Dear colleague,

**The first calculation in this letter is wrong.** It lets keV boron ions scatter from bare nuclei, and it finds that your 2 nm of GeO₂ on Ge removes 84% of an aligned 30 keV beam from the channels. With screening, the same model gives 24%.

## Premises common to both calculations

Take a parallel beam at normal incidence, aligned with a ⟨100⟩ axis. The model crystal is a diamond lattice with an assumed cube edge $d$ = 0.57 nm, which is also the spacing of the atoms along a ⟨100⟩ row. The model oxide consists of atoms placed independently and uniformly, at an assumed density of 20 formula units per nm³. Its areal densities are then $n_{\rm Ge}$ = 40 nm⁻² and $n_{\rm O}$ = 80 nm⁻². Every number below is a result for this model.

The ion has atomic number $Z_1$ = 5, and the target atom has $Z_2$ = 32 for Ge or 8 for O. For each pair I define a Coulomb strength $K$ and a screening radius $\rho$:

$$K=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},\qquad \rho=\sqrt{\kappa}\,a,\qquad a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}}.$$

Here $a_0$ is the Bohr radius, $a$ is the Thomas–Fermi length, and $\kappa$ = 3 is an assumed parameter. For Ge this gives $K$ = 230 eV nm and $\rho$ = 0.0225 nm; for O it gives 57.6 eV nm and 0.0308 nm.

I treat the motion as classical, the deflections as small and the laboratory energy $E$ as constant across the oxide. An ion of mass $M$ and speed $v$ passes an atom at rest along a straight line, with impact parameter $b$ and separation $r=\sqrt{b^2+z^2}$. In a potential $V(r)$ it gains the transverse momentum $-v^{-1}\int(\partial V/\partial b)\,dz$. Division by $Mv$ gives the laboratory deflection

$$\psi(b)=-\frac{1}{2E}\int_{-\infty}^{\infty}\frac{\partial V}{\partial b}\,dz. \tag{1}$$

An ion counts as lost if at least one collision deflects it by more than the critical angle $\psi_c$. For each potential used below, $\psi$ falls as $b$ grows, so the cross-section for loss is $\sigma=\pi b_c^2$, where $\psi(b_c)=\psi_c$. The number of such collisions has a Poisson distribution with mean $\tau$, and the probability of none is $e^{-\tau}$. The lost fraction is therefore

$$L=1-e^{-\tau},\qquad \tau=\sum_i n_i\sigma_i. \tag{2}$$

For the critical angle I adopt Lindhard's low-energy form, which I derive further on:

$$\psi_c=\left(\frac{K_{\rm Ge}\,\rho_{\rm Ge}^2}{E\,d^3}\right)^{1/4}. \tag{3}$$

It gives $\psi_c$ = 3.88°. In this description an ion at the critical angle approaches a row to the distance $\psi_c d$ = 0.0386 nm. The angle belongs to the crystal, so the same $\psi_c$ applies to collisions with both kinds of oxide atom.

## The wrong attempt

The attempt argues that the ion is deflected by the repulsion of two nuclei, and writes

$$V(r)=\frac{K}{r}. \tag{W1}$$

Equation (1) then gives the small-angle Rutherford law,

$$\psi_R(b)=\frac{K}{2E}\int_{-\infty}^{\infty}\frac{b\,dz}{(b^2+z^2)^{3/2}}=\frac{K}{Eb}. \tag{W2}$$

Setting $\psi_R=\psi_c$ fixes the critical impact parameter and the cross-section:

$$b_R=\frac{K}{E\psi_c},\qquad \sigma_R=\frac{\pi K^2}{E^2\psi_c^2}. \tag{W3}$$

The cross-sections are 0.0404 nm² for Ge and 0.00253 nm² for O. Their weighted sum is $\tau_R$ = 1.82, and (2) delivers the **wrong answer: a loss of 83.8%**. Since $\psi_c\propto E^{-1/4}$, the attempt also predicts $\tau_R\propto E^{-3/2}$.

## The symptom

Turn the Ge cross-section back into a length: $b_R$ = 0.113 nm. The attempt says that a single Ge atom passed within this distance throws the ion out of the channelled beam. Yet the critical angle it uses allows a channelled ion to come within 0.0386 nm of a whole row of Ge atoms. The radius for loss is 2.94 times the distance at which the ion is supposed to be steered safely.

You can see the same contradiction by removing the oxide and applying the counting rule to the crystal. Seen along ⟨100⟩, the diamond lattice has eight rows per area $d^2$, arranged in a square mesh of side $d/\sqrt8$. Each row has one atom within the first depth $d$. Draw a disc of radius $b_R$ around each of these atoms. Half the distance between neighbouring rows is 0.101 nm, which is less than $b_R$, so neighbouring discs overlap.

Discs that just touch on a square mesh cover the fraction $\pi/4$ of the plane, and these discs cover more. By the attempt's own rule, a perfect crystal with no oxide would lose more than three quarters of the beam in its first unit cell. The attempt thus removes most of the channelling whose existence it presupposes.

## The faulty line

The fault is (W1); lines (W2) and (W3) follow correctly from it. The electrons screen the nuclear charges, and I represent this by Lindhard's standard potential,

$$V_s(r)=K\left(\frac1r-\frac{1}{\sqrt{r^2+\rho^2}}\right). \tag{4}$$

Its integral along a straight path is $K\ln(1+\rho^2/b^2)$. Differentiating with respect to $b$, as (1) requires, gives

$$\psi_s(b)=\frac{K}{Eb}\,\frac{\rho^2}{b^2+\rho^2}. \tag{5}$$

The Rutherford law is the limit $b\ll\rho$ of this expression. The attempt uses it at $b_R/\rho$ = 5.04 for Ge and 0.920 for O. At those impact parameters the screened deflection is 3.79% and 54.2%, respectively, of the Rutherford value.

The critical angle itself rests on screening. In this paragraph $K$ and $\rho$ refer to Ge. Averaging (4) along a row gives the potential $U(r)=(K/d)\ln(1+\rho^2/r^2)$ at a distance $r$ from the row. An ion arriving from far away at an angle $\psi$ has the transverse energy $E\psi^2$ and turns back where $U=E\psi^2$. I take as a premise Lindhard's criterion that the row acts as a continuous line while this turning distance exceeds $\psi d$. At the limit,

$$E\psi_c^2=\frac Kd\,\ln\left(1+\frac{\rho^2}{\psi_c^2d^2}\right). \tag{6}$$

Keeping the first term of the logarithm's series gives (3). The series requires $\psi_c d>\rho$, which by (3) means $E<Kd/\rho^2$ = 259 keV. Now eliminate $K/E$ between (3) and (W3):

$$\frac{b_R}{\rho}=\left(\frac{\psi_c d}{\rho}\right)^3. \tag{7}$$

Throughout the range in which (3) can be derived, $b_R$ therefore exceeds $\rho$. The critical angle (3) and the Rutherford law for Ge rest on incompatible premises.

## The mended derivation

The logarithmic slope of (5) is $-(\rho^2+3b^2)/(\rho^2+b^2)$. It runs from $-1$ at small $b$ to $-3$ at large $b$ and equals $-2$ at $b=\rho$. For collisions near the screening radius I therefore replace (4) by a potential whose deflection falls as $b^{-2}$, namely $V=C/r^2$. Its path integral is $\pi C/b$, and (1) gives

$$\psi(b)=\frac{\pi C}{2Eb^2}. \tag{8}$$

Solving $\psi(b_c)=\psi_c$ gives $b_c^2=\pi C/(2E\psi_c)$. With (2), the result is

$$\boxed{\;\sigma_i=\frac{\pi^2C_i}{2E\psi_c},\qquad L=1-\exp\Big(-\sum_i n_i\sigma_i\Big)\;} \tag{9}$$

For fixed $C_i$ and $\psi_c\propto E^{-1/4}$, each cross-section scales as $E^{-3/4}$, and so does $\tau$.

I fix $C$ by making (8) equal to (5) at $b=\rho$, where their slopes already agree. There (5) equals $K/(2E\rho)$, so

$$C=\frac{K\rho}{\pi},\qquad \sigma=\frac{\pi}{2}\,\rho\,b_R. \tag{10}$$

The constants are $C_{\rm Ge}$ = 1.65 eV nm² and $C_{\rm O}$ = 0.565 eV nm². Germanium contributes 0.160 to $\tau$ and oxygen 0.110, so that $\tau$ = 0.270. **The model oxide removes 23.7% of the aligned beam.**

Both forms of the symptom have gone. The critical impact parameter for Ge is now 0.0357 nm, which is less than $\psi_c d$. The discs in the bare crystal no longer overlap, and they cover $8\sigma_{\rm Ge}/d^2$ = 9.87% of its surface.

The deflection $\psi$ of a 30 keV boron ion by one Ge atom is plotted against the impact parameter for the three laws (W2), (5) and (8). The inverse-square line touches the screened curve at $b=\rho$, and the two fall to $\psi_c$ close together, at 0.0357 nm and 0.0342 nm respectively, both inside $\psi_c d$. The Rutherford line stays above $\psi_c$ out to $b_R$ = 0.113 nm, where the screened deflection is only 3.79% of the critical angle.

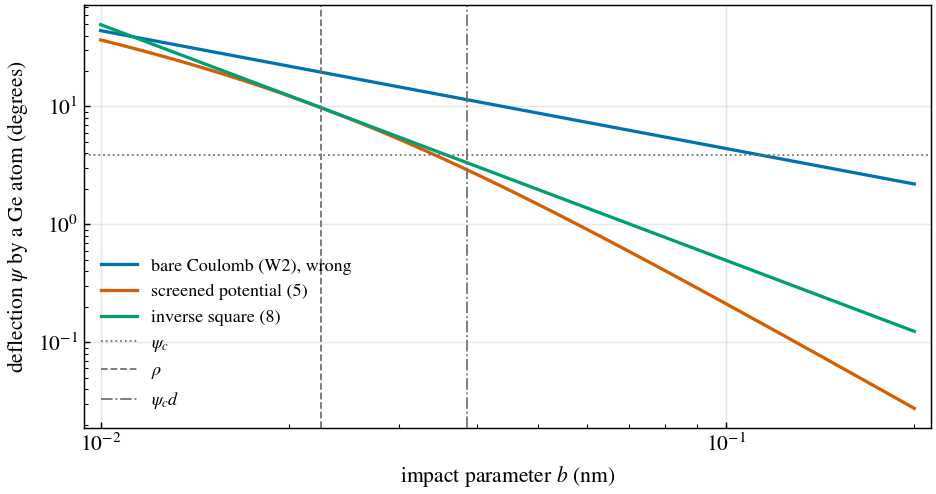

### Three checks within the model

**The power law.** The full deflection (5) can be used in place of (8). With $x=b_c/\rho$, the condition $\psi_s=\psi_c$ becomes $x(1+x^2)=b_R/\rho$, and the cross-section is $\sigma_s=\pi\rho^2x^2$. Comparison with (10), and differentiation with $b_R\propto E^{-3/4}$, give

$$\frac{\sigma_s}{\sigma}=\frac{2x}{1+x^2}\le1,\qquad \frac{d\ln\sigma_s}{d\ln E}=-\frac32\,\frac{1+x^2}{1+3x^2}. \tag{11}$$

Thus (9), with $C$ from (10), is an upper bound on the single-scattering loss for the potential (4). The roots are $x$ = 1.52 for Ge and 0.648 for O, and the loss is 21.9%. The energy exponents are −0.626 for Ge and −0.943 for O. Weighted by their shares of the mean collision number, they give −0.754, within 0.01 of the power-law value $-3/4$.

**The critical angle.** Solving (6) without expanding the logarithm gives 3.73°. Inserting this angle in (9) gives a loss of 24.5%.

**The counting rule.** Equation (2) ignores the addition of several deflections. To include it, treat the deflections as independent two-dimensional vectors, extend (8) to all impact parameters, and count an ion as lost if its total angle exceeds $\psi_c$. By (9), the mean number of deflections between $\psi$ and $\psi+d\psi$ is $\tau\psi_c\,d\psi/\psi^2$. The distribution of their Poisson sum has the two-dimensional Fourier transform

$$\exp\left[-\tau\psi_c\int_0^\infty\frac{1-J_0(k\psi)}{\psi^2}\,d\psi\right]=e^{-\tau\psi_c k},$$

where $J_m$ denotes a Bessel function and $\int_0^\infty[1-J_0(u)]\,u^{-2}\,du=1$. Inverting the transform and integrating over the cone of half-angle $\psi_c$ leaves outside it the fraction

$$1-\int_0^\infty J_1(u)\,e^{-\tau u}\,du=\frac{\tau}{\sqrt{1+\tau^2}}. \tag{12}$$

This agrees with (2) to first order in $\tau$, and for your oxide it gives 26.1%.

## The size of the error

Dividing (W3) by (10) gives the factor by which the slip inflates each cross-section:

$$\frac{\sigma_R}{\sigma}=\frac{2b_R}{\rho}. \tag{13}$$

It is 10.1 for Ge and 1.84 for O. The table collects the results for 30 keV boron and 2 nm of oxide, with the critical angle (3) and the counting rule (2) in every column. Because $\tau$ is proportional to the thickness $t$, half the beam is lost at the thickness $t\ln2/\tau$.

| Quantity | Bare Coulomb (wrong) | Inverse square, (9) | Screened potential (4) |
|---|---|---|---|
| $\sigma_{\rm Ge}$ (nm²) | 0.0404 | 0.00401 | 0.00368 |
| $\sigma_{\rm O}$ (nm²) | 0.00253 | 0.00137 | 0.00125 |
| $\tau$ | 1.82 | 0.270 | 0.248 |
| Oxygen share of $\tau$ (%) | 11.1 | 40.7 | 40.5 |
| Lost fraction (%) | 83.8 | 23.7 | 21.9 |
| Thickness for half loss (nm) | 0.762 | 5.13 | 5.60 |
| $d\ln\tau/d\ln E$ | $-3/2$ | $-3/4$ | −0.754 |

Relative to (9), the slip overstates $\tau$ by a factor of 6.73 and the lost fraction by a factor of 3.54, or 60 percentage points. Each of the three checks moves the mended loss by less than a tenth of that gap. If you planned the implant with the wrong calculation, you would expect 16.2% of the dose to reach the crystal without a deflection beyond $\psi_c$, whereas the mended model gives 76.3%, which is 4.71 times as much.